# Response of trap-limited deuterium diffusion in Li-doped ZnO

## Model and result

Deuterium in a ZnO crystal is described by three premises.

- An atom is either mobile, with density $c$, or bound to a Li acceptor, with density $n$. The acceptors are immobile, independent and uniform with density $N_t$, and each holds at most one atom.
- The mobile atoms occupy $N_s$ equivalent sites per volume, with $c\ll N_s$. Temperature and electrostatic potential are uniform, so the flux is $J=-D\,\partial c/\partial x$. Here $D=D_0e^{-\beta E_m}$ and $\beta=1/k_BT$.
- Binding lowers the energy by $E_b>0$ and involves no entropy beyond that of site occupation. The two populations are in local equilibrium. The quantities $D_0$, $E_m>0$, $E_b$ and $N_s$ do not depend on temperature or concentration.

The trap occupancy is then

$$\theta=\frac{n}{N_t}=\frac{Kc}{1+Kc},\qquad K=\frac{e^{\beta E_b}}{N_s},\tag{1}$$

and the total density $u=c+n$ obeys

$$\frac{\partial u}{\partial t}=\frac{\partial}{\partial x}\left(D_{\rm eff}\frac{\partial u}{\partial x}\right),\qquad D_{\rm eff}=\frac{D}{1+b},\tag{2}$$

$$b=\frac{KN_t}{(1+Kc)^2}=\frac{N_t\,\theta(1-\theta)}{c}.\tag{3}$$

A small ripple of wavenumber $q$ on a uniform background decays with the time constant $\tau=1/(D_{\rm eff}q^2)$.

## Question and answer

How does $D_{\rm eff}$ respond when the Li density, the mobile density, the binding energy or the temperature is raised? In changes 1 to 4 a reservoir holds the background $c$ at a prescribed value. In change 5 the crystal is sealed, so that $u$ is fixed.

Define $f=b/(1+b)$ and the apparent activation energy $E_a=-\partial\ln D_{\rm eff}/\partial\beta$.

| Change | Response | Effect on $D_{\rm eff}$ |
|---|---|---|
| 1. More Li | $\partial\ln D_{\rm eff}/\partial\ln N_t=-f$ | falls |
| 2. More mobile deuterium | $\partial\ln D_{\rm eff}/\partial\ln c=2\theta f$ | rises |
| 3. Stronger binding | $\partial\ln D_{\rm eff}/\partial E_b=-\beta f(1-2\theta)$ | falls for $\theta<1/2$, rises for $\theta>1/2$ |
| 4. Heating at fixed $c$ | $E_a=E_m+f(1-2\theta)E_b$ | falls if $f(2\theta-1)E_b>E_m$, rises if the inequality is reversed |
| 5. Heating at fixed $u$ | $E_a=E_m+f[1-2\theta(1-f)]E_b$ | rises, with $E_a>E_m$, if $u<N_t+1/K$ |

## Prediction by reasoning

The mobile atoms carry the flux. A small addition of deuterium divides between traps and mobile sites in the ratio $b:1$. Thus $f$ is the share of the addition that is trapped, and $D_{\rm eff}=(1-f)D$. By Eq. (3), at given $c$ and $N_t$ this share is largest when the traps are half full.

**1. More Li.** At fixed $c$ the occupancy is unchanged and $b$ grows in proportion to $N_t$, so diffusion slows. Doubling $N_t$ multiplies $D_{\rm eff}$ by $(1+b)/(1+2b)$. This factor lies between $1/2$ and 1 and tends to $1/2$ for large $b$.

**2. More mobile deuterium.** The traps fill and take up less of a further addition, so diffusion speeds up. Doubling $c$ divides $b$ by $(1+\theta)^2$, so the gain is less than a factor of 4.

**3. Stronger binding.** A larger $K$ raises $\theta$. Below half filling this moves $\theta(1-\theta)$ towards its maximum of $1/4$ and slows diffusion. Above half filling it closes the remaining empty traps and speeds diffusion up. As a function of $E_b$, the diffusivity therefore has the minimum $D/(1+N_t/4c)$ at $Kc=1$.

**4. Heating at fixed $c$.** Heating raises $D$ and lowers $K$ and $\theta$. Below half filling both effects speed up diffusion. Above half filling the traps that reopen increase $b$ and oppose the rise of $D$. Since $f(2\theta-1)<1$, a net slowing requires $E_b>E_m$.

**5. Heating at fixed $u$.** The released atoms now stay in the crystal and raise $c$. For $f$ near 1 the traps act as their own reservoir: $\theta$ changes little, $c$ grows nearly as $1/K$, and $b$ falls. Diffusion then speeds up even above half filling.

## Proof

The chemical potentials of mobile and trapped atoms are $k_BT\ln(c/N_s)$ and $-E_b+k_BT\ln[\theta/(1-\theta)]$. Equating them gives $\theta/(1-\theta)=Kc$, which is Eq. (1).

Differentiating $n=N_tKc/(1+Kc)$ gives $\partial n/\partial c=b$, with $b$ as in Eq. (3). Hence $\partial u/\partial x=(1+b)\,\partial c/\partial x$ and $J=-D_{\rm eff}\,\partial u/\partial x$. Conservation of deuterium, $\partial u/\partial t=-\partial J/\partial x$, yields Eq. (2). To first order in the amplitude of a ripple, $D_{\rm eff}$ takes its background value, and $\cos(qx)\,e^{-t/\tau}$ solves Eq. (2) with the stated $\tau$.

The logarithmic differentials of Eqs. (2) and (3) are

$$d\ln D_{\rm eff}=d\ln D-f\,d\ln b,\tag{4}$$

$$d\ln b=d\ln N_t+(1-2\theta)\,d\ln K-2\theta\,d\ln c.\tag{5}$$

Inserting $d\ln D=-E_m\,d\beta$ and $d\ln K=\beta\,dE_b+E_b\,d\beta$ gives responses 1 to 4.

At fixed $N_t$, the density $n$ depends on $K$ and $c$ through their product, so

$$du=(1+b)\,c\,d\ln c+b\,c\,d\ln K.$$

In the sealed crystal $du=0$, and therefore $d\ln c=-f\,d\ln K$. Equation (5) becomes $d\ln b=[1-2\theta(1-f)]\,d\ln K$, which with Eq. (4) gives response 5. Expressing $\theta$, $f$ and $u$ through $c$ shows that

$$1-2\theta(1-f)=(1-f)(1-\theta)\,w,\qquad w=1+K(N_t-u).$$

The left side is thus positive for $u<N_t+1/K$, as stated.

For finite changes, marked by primes, let $N_t$, $K$ and $c$ be multiplied by $\nu$, $g$ and $m$. Since $(1+gmKc)/(1+Kc)=1+(gm-1)\theta$,

$$\frac{D_{\rm eff}'}{D_{\rm eff}}=\frac{D'}{D}\,\frac{1+b}{1+b'},\qquad b'=\frac{\nu g\,b}{[1+(gm-1)\theta]^2}.\tag{6}$$

In the sealed crystal $m$ follows from $u=c+n$. This is the quadratic $Kc^2+wc-u=0$, whose positive root

$$c=\frac{\sqrt{w^2+4Ku}-w}{2K}\tag{7}$$

is evaluated with the new $K$.

## Calculation

The compiled room-temperature lattice constants of wurtzite ZnO are $a_L=$ 3.25 Å and $c_L=$ 5.207 Å (listed in arXiv:1206.3780). The cell holds two formula units. Assuming one mobile site per formula unit gives $N_s=4/(\sqrt3\,a_L^2c_L)=$ 4.20 × 10²² cm⁻³.

The assumed parameters are $E_b=$ 1.0 eV, $E_m=$ 0.5 eV and $D_0=$ 0.001 cm²/s, so the numbers below are those of the model. At $T=$ 700 K and $N_t=$ 10¹⁸ cm⁻³ they give $D=$ 2.51 × 10⁻⁷ cm²/s and $KN_t=$ 377. Three starting occupancies are compared.

| Quantity | State I | State II | State III |
|---|---|---|---|
| $\theta$ | 0.1 | 0.5 | 0.9 |
| $c$ (cm⁻³) | 2.95 × 10¹⁴ | 2.65 × 10¹⁵ | 2.39 × 10¹⁶ |
| $b$ | 306 | 94.3 | 3.77 |
| $f$ | 0.997 | 0.990 | 0.790 |
| $D_{\rm eff}$ (cm²/s) | 8.20 × 10⁻¹⁰ | 2.64 × 10⁻⁹ | 5.27 × 10⁻⁸ |
| $\tau$ (s) for a wavelength of 1 mm | 3.09 × 10⁵ | 9.61 × 10⁴ | 4810 |
| $E_a$ at fixed $c$ (eV) | 1.30 | 0.500 | −0.132 |
| $E_a$ at fixed $u$ (eV) | 1.50 | 1.48 | 0.992 |

The next table gives $D_{\rm eff}'/D_{\rm eff}$ from Eq. (6). In parentheses stands the estimate obtained by holding each response at its initial value: $2^{-f}$, $2^{2\theta f}$, $e^{-\beta f(1-2\theta)\Delta E_b}$ and, for both kinds of heating, $e^{E_a(\beta-\beta')}$.

| Change | State I | State II | State III |
|---|---|---|---|
| 1. $N_t$ doubled | 0.501 (0.501) | 0.503 (0.504) | 0.559 (0.578) |
| 2. $c$ doubled | 1.21 (1.15) | 2.22 (1.99) | 2.33 (2.68) |
| 3. $E_b$ raised by 0.05 eV | 0.557 (0.516) | 1.18 (1) | 1.67 (1.69) |
| 4. $T$ raised by 20 K, fixed $c$ | 1.85 (1.82) | 1.33 (1.26) | 0.948 (0.941) |
| 5. $T$ raised by 20 K, fixed $u$ | 1.99 (1.99) | 1.97 (1.98) | 1.55 (1.58) |

Doubling the Li density nearly halves $D_{\rm eff}$ in states I and II and has less effect in state III, where $b$ is smaller. Doubling $c$ speeds up diffusion in all three states.

Stronger binding slows diffusion in state I and speeds it up in state III. State II lies at the minimum with respect to $E_b$, so its first-order response vanishes and the finite change raises $D_{\rm eff}$.

Heating multiplies $D$ by 1.26 and $K$ by 0.631. In state III at fixed $c$, the reopened traps raise $b$ from 3.77 to 5.34, which outweighs the faster hopping, and $D_{\rm eff}$ falls. In the sealed crystal the same heating multiplies $c$ by 1.42 and lowers $b$ to 2.88, and $D_{\rm eff}$ rises. The sign of the temperature response in this state is therefore set by whether the mobile or the total density is held fixed.

Only the curve for fixed $c$ dips below zero, in a narrow range around state III, when $E_a$ is plotted against $\theta$ for $T=$ 700 K, $N_t=$ 10¹⁸ cm⁻³, $E_b=$ 1.0 eV and $E_m=$ 0.5 eV. It falls almost linearly at first and crosses $E_m$ at half filling, whereas the curve for the sealed crystal stays near $E_m+E_b$ until most traps are full. Both tend to $E_m$ as $\theta\to1$, where the trapped share $f$ vanishes.

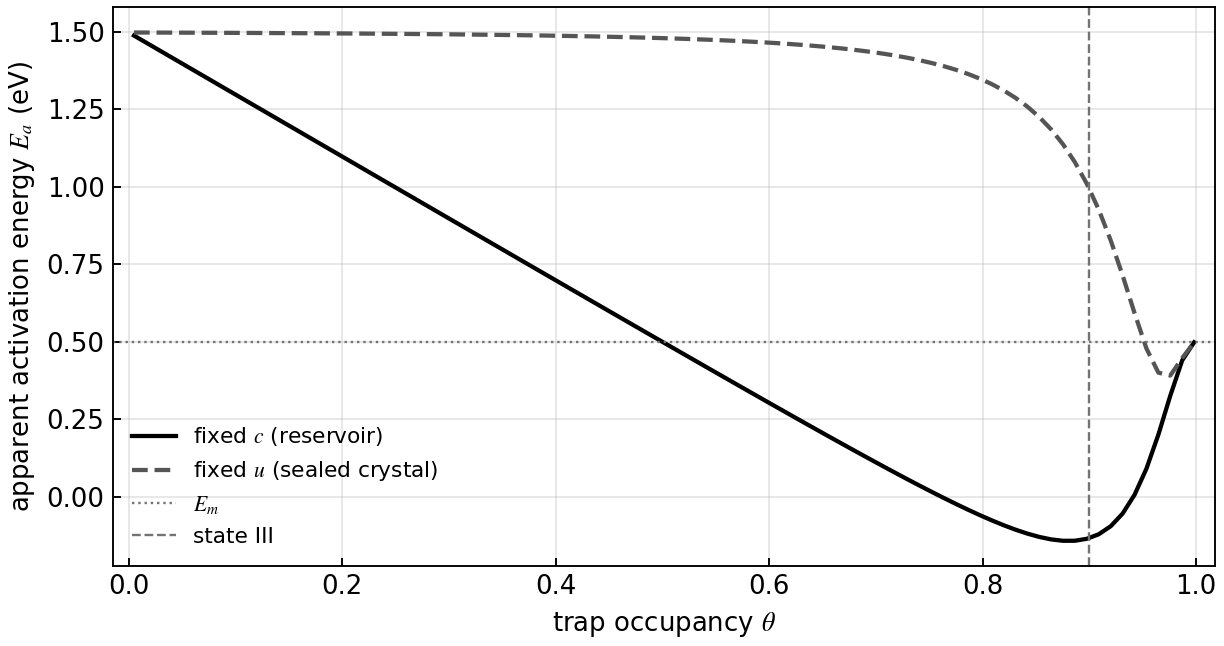

